# Debye length and charge relaxation in air-equilibrated water

## Problem

A model of ultrapure water is held at $T$ = 298 K in equilibrium with air whose carbon dioxide partial pressure is $p$ = 40 Pa. The model is an ideal dilute solution at rest, with a uniform, frequency-independent permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The ions move by diffusion and by drift in the mean electrostatic potential $\phi$, with constant diffusivities. The bulk composition obeys

$$[\mathrm{CO_2}]=K_H\,p,\qquad [\mathrm{H^+}][\mathrm{HCO_3^-}]=K_1[\mathrm{CO_2}],$$

$$[\mathrm{H^+}][\mathrm{CO_3^{2-}}]=K_2[\mathrm{HCO_3^-}],\qquad [\mathrm{H^+}][\mathrm{OH^-}]=K_w .$$

Square brackets denote molar concentrations, and $[\mathrm{CO_2}]$ counts all neutral dissolved carbon dioxide, hydrated or not. Every entry of the table is an assumed parameter, so the numerical results are those of the model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Relative permittivity | $\varepsilon_r$ | 78 |
| Henry solubility constant | $K_H$ | 3.5 × 10⁻⁴ mol m⁻³ Pa⁻¹ |
| First dissociation constant | $K_1$ | 4.5 × 10⁻⁴ mol m⁻³ |
| Second dissociation constant | $K_2$ | 5.0 × 10⁻⁸ mol m⁻³ |
| Ion product of the solvent | $K_w$ | 1.0 × 10⁻⁸ mol² m⁻⁶ |
| Diffusivity of $\mathrm{H^+}$ | $D_+$ | 9.0 × 10⁻⁹ m² s⁻¹ |
| Diffusivity of $\mathrm{HCO_3^-}$ | $D_-$ | 1.2 × 10⁻⁹ m² s⁻¹ |
| Diffusivity of $\mathrm{OH^-}$ | $D_{\mathrm{OH}}$ | 5.0 × 10⁻⁹ m² s⁻¹ |
| Diffusivity of $\mathrm{CO_3^{2-}}$ | $D_{\mathrm{CO_3}}$ | 1.0 × 10⁻⁹ m² s⁻¹ |

The constants are $e$ = 1.602 × 10⁻¹⁹ C, $k_B$ = 1.381 × 10⁻²³ J K⁻¹, $N_A$ = 6.022 × 10²³ mol⁻¹ and $\varepsilon_0$ = 8.854 × 10⁻¹² C V⁻¹ m⁻¹.

In parts (a) to (d), use the two-ion approximation, in which the charge carriers are $\mathrm{H^+}$ and $\mathrm{HCO_3^-}$.

**(a)** Find the number density $n$ of $\mathrm{H^+}$ and the pH.

**(b)** Derive the Debye length $\lambda_D$ and evaluate it. Find the charge per area of a plane wall at $\phi_0$ = 5 mV relative to the bulk, and the error that linearisation causes in this charge.

**(c)** Derive the conductivity $\kappa$ and the relaxation time $\tau$ of a weak space charge in the limit of long wavelength. Express $\tau$ through $\lambda_D$, and find the time in which the charge falls to the fraction $f$ = 0.01 of its initial value.

**(d)** A weak sinusoidal space charge of wavelength $\Lambda$ = 10 µm is set up in the bulk, with the total ion density initially uniform. Taking the reactions as frozen during the decay, find how the charge depends on time.

**(e)** Find $\lambda_D$, $\kappa$ and $\tau$ for the same model water without carbon dioxide.

**(f)** Test the two-ion approximation for the air-equilibrated water by keeping all four ions.

## Solution

### Conventions

Ion species $i$ has charge $z_ie$, with $e>0$, diffusivity $D_i$, local number density $n_i$ and bulk number density $n_i^0$. The bulk is neutral, $\sum_i z_in_i^0=0$, and the potential of the undisturbed bulk is zero. In SI units Poisson's equation reads

$$\varepsilon\nabla^2\phi=-\rho,\qquad \rho=e\sum_i z_in_i. \tag{1}$$

Two quantities recur, the permittivity and the thermal voltage:

$\varepsilon=\varepsilon_r\varepsilon_0$ = 6.906 × 10⁻¹⁰ C V⁻¹ m⁻¹, and $V_T=k_BT/e$ = 0.02568 V.

### (a) Composition

Henry's law gives

$[\mathrm{CO_2}]$ = (3.5 × 10⁻⁴ mol m⁻³ Pa⁻¹)(40 Pa) = 0.0140 mol m⁻³.

The air acts as a reservoir, so dissociation does not lower this value. With two ions, neutrality requires $[\mathrm{H^+}]=[\mathrm{HCO_3^-}]=c_0$, and the first dissociation equilibrium becomes $c_0^2=K_1[\mathrm{CO_2}]$. Hence

$$c_0=\sqrt{K_1K_Hp},\qquad n=N_Ac_0. \tag{2}$$

With the data,

$c_0$ = [(4.5 × 10⁻⁴ mol m⁻³)(0.0140 mol m⁻³)]$^{1/2}$ = 0.00251 mol m⁻³,

and the number density is $n$ = **1.51 × 10²¹ m⁻³**. The charge density carried by the cations is $ne$ = 242.2 C m⁻³.

For an ideal solution $\mathrm{pH}=-\log_{10}(c_0/c^\circ)$, where the standard concentration is $c^\circ$ = 1 mol L⁻¹ = 1000 mol m⁻³. This gives **pH = 5.60**.

### (b) Debye length

In equilibrium each species follows the Boltzmann distribution,

$$n_i=n_i^0\exp(-z_i\phi/V_T).$$

Each reaction conserves charge, so the Boltzmann factors cancel in its mass-action law, and the chemical equilibria hold at every point. For $|z_i\phi|\ll V_T$ we expand the exponential to first order. The zeroth-order terms cancel by bulk neutrality, which leaves

$$\rho=-\frac{e\phi}{V_T}\sum_i z_i^2n_i^0 .$$

Substitution in (1) gives

$$\nabla^2\phi=\frac{\phi}{\lambda_D^2},\qquad \frac{1}{\lambda_D^2}=\frac{e}{\varepsilon V_T}\sum_i z_i^2n_i^0. \tag{3}$$

For two singly charged species of equal density the sum is $2n$, so

$$\boxed{\lambda_D=\sqrt{\frac{\varepsilon V_T}{2ne}}=\sqrt{\frac{\varepsilon k_BT}{2ne^2}}} \tag{4}$$

Numerically,

$\lambda_D^2$ = (6.906 × 10⁻¹⁰ C V⁻¹ m⁻¹)(0.02568 V) / (2 × 242.2 C m⁻³) = 3.66 × 10⁻¹⁴ m²,

and $\lambda_D$ = **191 nm**.

Let the water fill $x>0$, with the wall at $x=0$. The solution of (3) that vanishes in the bulk is $\phi=\phi_0\exp(-x/\lambda_D)$. The wall charge per area, $\sigma$, balances the charge in the water, so by (1)

$$\sigma=-\int_0^\infty\rho\,dx=-\varepsilon\,\phi'(0)=\frac{\varepsilon\phi_0}{\lambda_D}.$$

Thus

$\sigma$ = (6.906 × 10⁻¹⁰ C V⁻¹ m⁻¹)(0.0050 V) / (1.91 × 10⁻⁷ m) = **1.80 × 10⁻⁵ C m⁻²**.

To find the error of linearisation, put $\psi=\phi/V_T$ and keep the full exponentials. Then $\rho=-2ne\sinh\psi$, and (1) becomes $\lambda_D^2\psi''=\sinh\psi$. Multiplying by $2\psi'$ and integrating from the bulk, where $\psi=\psi'=0$, gives

$$\lambda_D^2\psi'^2=2(\cosh\psi-1)=4\sinh^2(\psi/2).$$

The decaying branch has $\lambda_D\psi'=-2\sinh(\psi/2)$. With $\psi_0=\phi_0/V_T$, the nonlinear wall charge is therefore

$$\sigma_{\mathrm{nl}}=\frac{2\varepsilon V_T}{\lambda_D}\sinh\frac{\psi_0}{2}=\sigma\,\frac{\sinh(\psi_0/2)}{\psi_0/2}.$$

Here $\psi_0$ = 0.195, and $\sigma_{\mathrm{nl}}$ exceeds the linear result by **0.16 %**.

### (c) Conductivity and relaxation time

In an ideal dilute solution the Einstein relation gives the mobility (drift speed per unit field) $|z_i|D_i/V_T$. The particle flux is then the Nernst–Planck flux, and each species obeys a continuity equation:

$$\mathbf J_i=-D_i\left(\nabla n_i+\frac{z_in_i}{V_T}\nabla\phi\right),\qquad \frac{\partial n_i}{\partial t}=-\nabla\cdot\mathbf J_i+r_i. \tag{5}$$

The term $r_i$ is the net rate of production by reactions. Charge conservation in each reaction means $\sum_i z_ir_i=0$.

Write $n_i=n_i^0+\delta n_i$ with $|\delta n_i|\ll n_i^0$. The product $\delta n_i\nabla\phi$ is of second order in the disturbance and is dropped. The electric current density $\mathbf j=e\sum_i z_i\mathbf J_i$ becomes

$$\mathbf j=-\kappa\nabla\phi-e\sum_i z_iD_i\nabla\delta n_i,\qquad \kappa=\frac{e}{V_T}\sum_i z_i^2D_in_i^0. \tag{6}$$

The first term is Ohm's law with the field $\mathbf E=-\nabla\phi$, which identifies $\kappa$ as the conductivity.

Multiply the continuity equation in (5) by $z_ie$ and sum over species. The reaction terms cancel, leaving $\partial\rho/\partial t=-\nabla\cdot\mathbf j$. Inserting (6) and eliminating $\nabla^2\phi$ with (1) gives

$$\frac{\partial\rho}{\partial t}=-\frac{\kappa}{\varepsilon}\,\rho+e\sum_i z_iD_i\nabla^2\delta n_i. \tag{7}$$

For a disturbance proportional to $\cos kx$, the last term carries a factor $k^2$, whereas the coefficient $\kappa/\varepsilon$ is independent of $k$. In the limit $k\to0$ at fixed amplitudes $\delta n_i$,

$$\rho(t)=\rho(0)\exp(-t/\tau),\qquad \tau=\frac{\varepsilon}{\kappa}.$$

This limit does not depend on the reaction rates, since they have dropped out of (7).

For two ions, (6) gives $\kappa=ne(D_++D_-)/V_T$, and (4) gives $\varepsilon V_T/(ne)=2\lambda_D^2$. Therefore

$$\boxed{\tau=\frac{\varepsilon}{\kappa}=\frac{2\lambda_D^2}{D_++D_-}} \tag{8}$$

With the data,

$\kappa$ = (242.2 C m⁻³)(1.02 × 10⁻⁸ m² s⁻¹) / (0.02568 V) = **9.62 × 10⁻⁵ S m⁻¹**,

where 1 S = 1 C V⁻¹ s⁻¹. The first form of (8) then gives

$\tau$ = (6.906 × 10⁻¹⁰ C V⁻¹ m⁻¹) / (9.62 × 10⁻⁵ C V⁻¹ s⁻¹ m⁻¹) = **7.18 µs**.

The second form gives the same value:

$\tau$ = 2 (3.66 × 10⁻¹⁴ m²) / (1.02 × 10⁻⁸ m² s⁻¹) = 7.18 µs.

The charge falls to the fraction $f$ after a time $t_f=\tau\ln(1/f)$ = **33.1 µs**. The hydrogen ions carry the share $D_+/(D_++D_-)$ = 0.882 of the ohmic current that removes it.

### (d) Decay at a finite wavelength

Set $r_i=0$ and $k=2\pi/\Lambda$. Describe the disturbance by a charge amplitude $q(t)$ and a total-density amplitude $s(t)$:

$$\delta n_+-\delta n_-=q\cos kx,\qquad \delta n_++\delta n_-=s\cos kx .$$

Poisson's equation gives $\nabla^2\phi=-(eq/\varepsilon)\cos kx$. Since $ne/(\varepsilon V_T)=1/(2\lambda_D^2)$, the linearised equations (5) are

$$\frac{\partial\,\delta n_\pm}{\partial t}=-D_\pm k^2\,\delta n_\pm\mp\frac{D_\pm}{2\lambda_D^2}\,q\cos kx .$$

Define $\bar D=(D_++D_-)/2$ and $\Delta=(D_+-D_-)/2$, so that $\tau=\lambda_D^2/\bar D$. The difference and the sum of the two equations give

$$\frac{d}{dt}\begin{pmatrix}q\\ s\end{pmatrix}=-M\begin{pmatrix}q\\ s\end{pmatrix},\qquad M=\begin{pmatrix}\bar D\,(k^2+\lambda_D^{-2})&\Delta\,k^2\\ \Delta\,(k^2+\lambda_D^{-2})&\bar D\,k^2\end{pmatrix}. \tag{9}$$

The trace of $M$ is $\bar D(2k^2+\lambda_D^{-2})$ and its determinant is $D_+D_-k^2(k^2+\lambda_D^{-2})$. Its eigenvalues are a fast decay rate $\Gamma_1$ (upper sign) and a slow one $\Gamma_2$ (lower sign):

$$\Gamma_{1,2}=\bar D\left(k^2+\frac{1}{2\lambda_D^2}\right)\pm\sqrt{\frac{\bar D^2}{4\lambda_D^4}+\Delta^2k^2\left(k^2+\frac{1}{\lambda_D^2}\right)}. \tag{10}$$

For $k\lambda_D\ll1$, expansion to first order in $k^2$ gives

$$\Gamma_1\simeq\frac1\tau\left[1+\left(1+\frac{\Delta^2}{\bar D^2}\right)k^2\lambda_D^2\right],\qquad \Gamma_2\simeq\frac{2D_+D_-}{D_++D_-}\,k^2 .$$

The fast rate thus tends to the rate $1/\tau$ of part (c) as $k\lambda_D\to0$. The slow rate is that of diffusion with the ambipolar coefficient $2D_+D_-/(D_++D_-)$ = 2.12 × 10⁻⁹ m² s⁻¹.

The initial conditions are $q(0)=q_0$ and $s(0)=0$. The solution has the form

$$q(t)=q_0\left[(1-B)\exp(-\Gamma_1t)+B\exp(-\Gamma_2t)\right].$$

The first row of (9) requires the initial slope $dq/dt=-\bar D(k^2+\lambda_D^{-2})\,q_0$, which fixes

$$B=\frac{\Gamma_1-\bar D\,(k^2+\lambda_D^{-2})}{\Gamma_1-\Gamma_2}. \tag{11}$$

For equal diffusivities, $\Delta=0$, equations (10) and (11) give $B=0$. The slow part of the charge therefore arises from the difference between the two diffusivities.

The data give $k$ = 6.28 × 10⁵ m⁻¹, $k\lambda_D$ = 0.120, $\bar D$ = 5.1 × 10⁻⁹ m² s⁻¹ and $\Delta$ = 3.9 × 10⁻⁹ m² s⁻¹. Equations (10) and (11) then yield

$1/\Gamma_1$ = **7.02 µs**, $1/\Gamma_2$ = **1.21 ms**, $B$ = **0.00836**.

Thus 99.2 % of the charge decays at a rate that exceeds $1/\tau$ by 2.3 %. The remainder decays at the slow rate.

The fast decay time $1/\Gamma_1$ levels off at $\tau$ = 7.18 µs for wavelengths well above $2\pi\lambda_D$ = 1.20 µm, while the slow time $1/\Gamma_2$ keeps growing as $\Lambda^2$ along the line of ambipolar diffusion. At much shorter wavelengths diffusion outpaces conduction, and both times fall below $\tau$. The two times are plotted from (10) against $\Lambda$, with $\lambda_D$ = 191 nm and the diffusivities $D_+$ and $D_-$ held fixed.

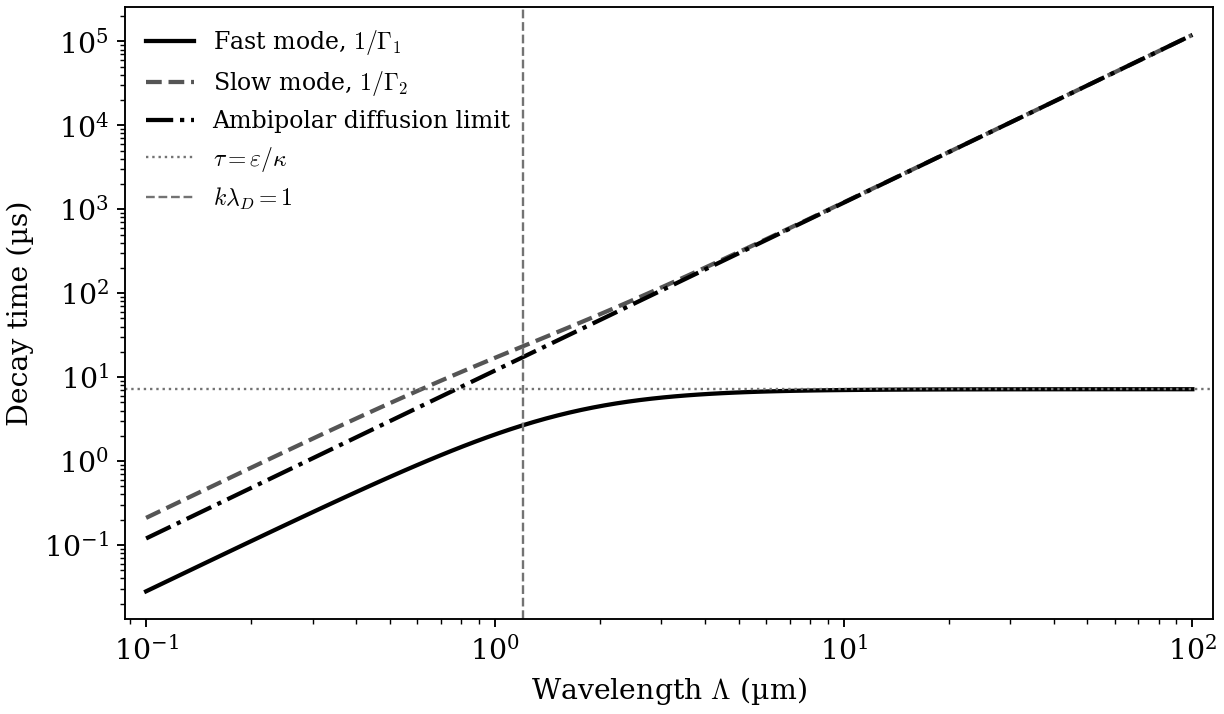

### (e) Water without carbon dioxide

For $p=0$ the ions are $\mathrm{H^+}$ and $\mathrm{OH^-}$, each at the concentration $c_w=\sqrt{K_w}$. Equations (4) and (8) apply with $n$ replaced by $n_w=N_Ac_w$ and $D_-$ by $D_{\mathrm{OH}}$. With $n_we$ = 9.649 C m⁻³,

$\lambda_{D,w}^2$ = (6.906 × 10⁻¹⁰ C V⁻¹ m⁻¹)(0.02568 V) / (2 × 9.649 C m⁻³) = 9.19 × 10⁻¹³ m²,

$\kappa_w$ = (9.649 C m⁻³)(1.40 × 10⁻⁸ m² s⁻¹) / (0.02568 V) = 5.26 × 10⁻⁶ S m⁻¹,

$\tau_w$ = 2 (9.19 × 10⁻¹³ m²) / (1.40 × 10⁻⁸ m² s⁻¹) = 0.131 ms.

| Quantity | Air-equilibrated model | Model without $\mathrm{CO_2}$ |
|---|---|---|
| $[\mathrm{H^+}]$ in mol m⁻³ | 0.00251 | 1.00 × 10⁻⁴ |
| Debye length in nm | 191 | **959** |
| Conductivity in S m⁻¹ | 9.62 × 10⁻⁵ | **5.26 × 10⁻⁶** |
| Relaxation time in µs | 7.18 | **131** |

The permittivity and the thermal voltage cancel in the ratios:

$$\frac{\lambda_{D,w}}{\lambda_D}=\sqrt{\frac{c_0}{c_w}},\qquad \frac{\tau_w}{\tau}=\frac{c_0}{c_w}\,\frac{D_++D_-}{D_++D_{\mathrm{OH}}}.$$

Contact with air raises the ion density by a factor of 25.1. It shortens the Debye length by a factor of 5.01 and the relaxation time by a factor of 18.3. The last factor is smaller than the density ratio because the model's bicarbonate ion diffuses more slowly than its hydroxide ion.

### (f) Test of the two-ion approximation

With all four ions, neutrality reads

$$[\mathrm{H^+}]=[\mathrm{HCO_3^-}]+[\mathrm{OH^-}]+2[\mathrm{CO_3^{2-}}].$$

Put $[\mathrm{H^+}]=yc_0$, with $c_0$ from (2). The equilibria give

$$[\mathrm{HCO_3^-}]=\frac{c_0}{y},\qquad [\mathrm{OH^-}]=\frac{K_w}{yc_0},\qquad [\mathrm{CO_3^{2-}}]=\frac{K_2}{y^2}.$$

Inserting these and multiplying by $y/c_0$ leads to

$$y^2=1+a+\frac{b}{y},\qquad a=\frac{K_w}{c_0^2},\qquad b=\frac{2K_2}{c_0}.$$

For $y>0$ the left side rises from zero without bound and the right side falls, so there is a single positive root. The two-ion approximation corresponds to $a=b=0$, for which $y=1$. The data give the pure numbers $a$ = 0.00159 and $b$ = 3.98 × 10⁻⁵, and the root is $y$ = 1.00081.

The four concentrations are now put into the general sums (3) and (6), in which carbonate has the weight $z^2=4$. The results are

$\lambda_D$ = 191.3 nm, $\kappa$ = 9.633 × 10⁻⁵ S m⁻¹, $\tau=\varepsilon/\kappa$ = 7.170 µs.

Keeping hydroxide and carbonate lowers the Debye length by **0.042 %** and the relaxation time by **0.14 %**. For the stated parameters, the two-ion formulas (4) and (8) therefore agree with the four-ion model to better than 1 %.